Dear colleague,

The top and bottom widths of a resist line, read at several doses, determine both the image log-slope and the absorption coefficient of the film. Here is the inference for a positive ArF resist of thickness $T=$ 100 nm. The readings are made up for this exercise and rounded to a tenth of a nanometre.

| Relative dose $d$ | Top width $w_t$ (nm) | Bottom width $w_b$ (nm) |
|---|---|---|
| 0.8 | 57.4 | 65.4 |
| 0.9 | 51.0 | 59.5 |
| 1.0 | 46.1 | 53.8 |
| 1.1 | 41.4 | 49.0 |
| 1.2 | 36.7 | 45.1 |

Take each width to have an independent random error with standard deviation $\sigma=$ 0.3 nm, rounding included, and the thickness an independent standard error $\sigma_T=$ 1 nm. The relative doses are taken as error-free.

**The model**

Let $x$ be the distance from the line's centre and $z$ the depth below the top surface. Near the edge, the fluence relative to the development threshold is

$$f(x,z)=d\,e^{L(x-x_0)}e^{-\alpha z}.$$

Here $L=\partial\ln f/\partial x$ is the image log-slope (ILS), $\alpha$ is the absorption coefficient to base $e$, and $x_0$ is the top edge position at $d=1$. The premises are constant $L$ and $\alpha$, no reflected wave, and removal of the resist wherever $f>1$. Setting $f=1$ gives the edge:

$$x=x_0+\frac{\alpha z-\ln d}{L}.$$

The sidewall is therefore straight, and the line is wider at the bottom. With two mirror-image edges, the width obeys

$$w=2x_0+B\left(\alpha z-\ln d\right),\qquad B=\frac{2}{L}.$$

The bottom width exceeds the top width by $\Delta=B\alpha T$. Each edge moves by $\Delta/2=\alpha T/L$, so the sidewall angle $\theta$, measured from the substrate through the resist, satisfies

$$\tan\theta=\frac{2T}{\Delta}=\frac{L}{\alpha}.$$

**The inference**

For dose $i$, write $\ell_i=\ln d_i$, $m_i=(w_{t,i}+w_{b,i})/2$ and $\delta_i=w_{b,i}-w_{t,i}$. The model predicts $m_i=c-B\ell_i$, with $c=2x_0+\Delta/2$, and $\delta_i=\Delta$. The sum of squared residuals separates:

$$Q=\sum_i\left[2(m_i-c+B\ell_i)^2+\tfrac12(\delta_i-\Delta)^2\right].$$

Minimising over $c$, $B$ and $\Delta$ for $n=5$ doses gives

$$B=-\frac{1}{S}\sum_i(\ell_i-\bar\ell)m_i,\qquad S=\sum_i(\ell_i-\bar\ell)^2,\qquad \Delta=\frac1n\sum_i\delta_i.$$

The minimisation amounts to fitting two parallel straight lines in $\ln d$, with common slope $-B$ and vertical separation $\Delta$. The figure shows these lines with the top and bottom readings for the film of thickness $T=$ 100 nm. The readings follow the lines closely, and the gap between top and bottom stays nearly the same at every dose.

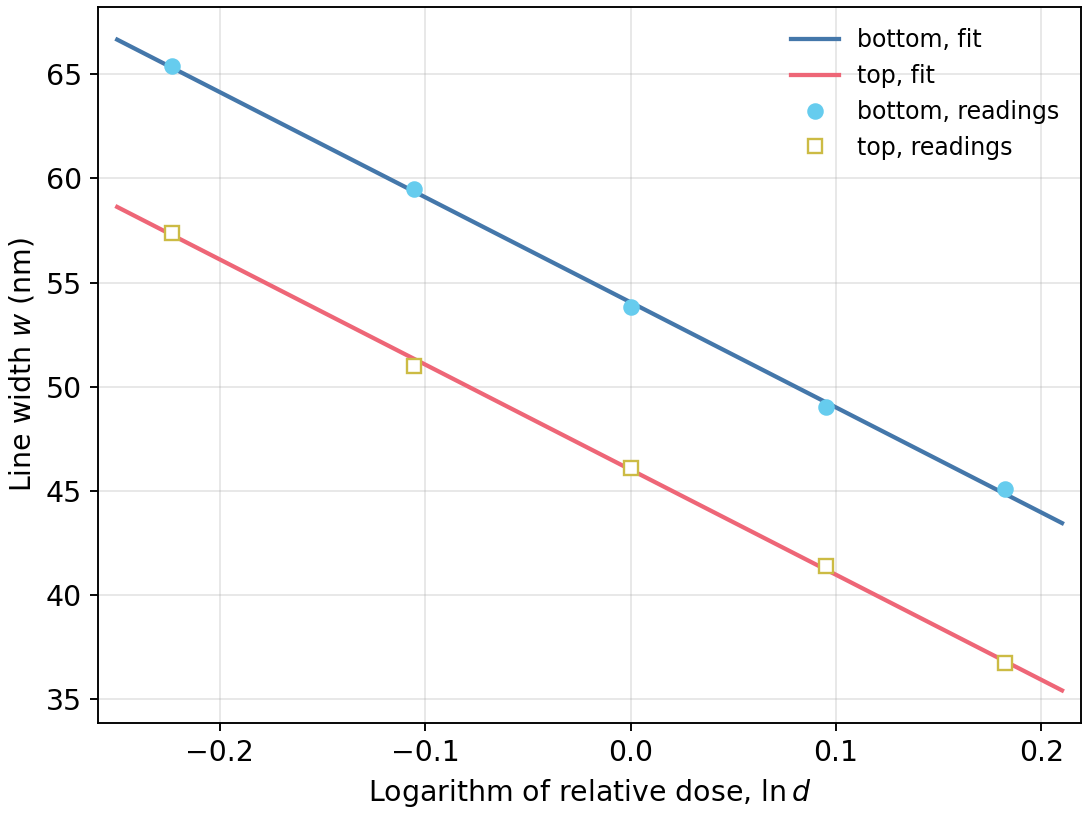

The readings yield $B=$ 50.5 nm and $\Delta=$ 8.04 nm. Hence

- $L=2/B=$ 39.6 µm⁻¹;
- $\alpha=\Delta/(BT)=$ 1.59 µm⁻¹;
- $\theta=\arctan(2T/\Delta)=$ 87.70°.

**How the errors carry through**

The mean $m_i$ has variance $\sigma^2/2$, and the difference $\delta_i$ has variance $2\sigma^2$. Therefore

$$\sigma_B^2=\frac{\sigma^2}{2S},\qquad \sigma_\Delta^2=\frac{2\sigma^2}{n}.$$

The covariance of $m_i$ and $\delta_i$ is half the difference between the bottom and top variances. These are equal, so $B$ and $\Delta$ are uncorrelated. To first order in the errors,

$$\frac{\sigma_L}{L}=\frac{\sigma_B}{B},\qquad
\left(\frac{\sigma_\alpha}{\alpha}\right)^2=\left(\frac{\sigma_\Delta}{\Delta}\right)^2+\left(\frac{\sigma_B}{B}\right)^2+\left(\frac{\sigma_T}{T}\right)^2,$$

$$\sigma_\theta=\sin\theta\cos\theta\,\sqrt{\left(\frac{\sigma_\Delta}{\Delta}\right)^2+\left(\frac{\sigma_T}{T}\right)^2}.$$

The last formula gives radians. The standard errors are 0.52 µm⁻¹ for $L$, 0.046 µm⁻¹ for $\alpha$ and 0.059° for $\theta$. The angle needs no dose calibration, since $B$ does not enter it.

A constant offset common to all widths cancels from $B$ and $\Delta$, as does a common scale factor in dose. An offset $\epsilon$ in the bottom widths alone leaves $B$ unchanged but shifts $\alpha$ by $\epsilon/(BT)$; repeating the readings does not average it away.

I made the readings from an assumed $L$ of 40 µm⁻¹ and an assumed $\alpha$ of 1.6 µm⁻¹, then added scatter. Both inferred values lie within one standard error of these.

**What the taper permits**

Suppose your specification is $\theta\ge\theta_{\min}=$ 87°. Then

$$\alpha\le\frac{L}{\tan\theta_{\min}},$$

which is 2.08 µm⁻¹ for the inferred $L$. The fraction of entering photons absorbed in the film is

$$A=\int_0^T\alpha e^{-\alpha z}\,dz=1-e^{-\alpha T}.$$

At fixed entering fluence and Poisson photon statistics, the relative shot noise of the number absorbed beneath a fixed area scales as $A^{-1/2}$. Raising $\alpha$ from its inferred value to the limit increases $A$ from 0.147 to 0.187 and multiplies this noise by 0.886. A further reduction by absorption alone, at the same $T$, $L$ and entering fluence, would violate the angle specification.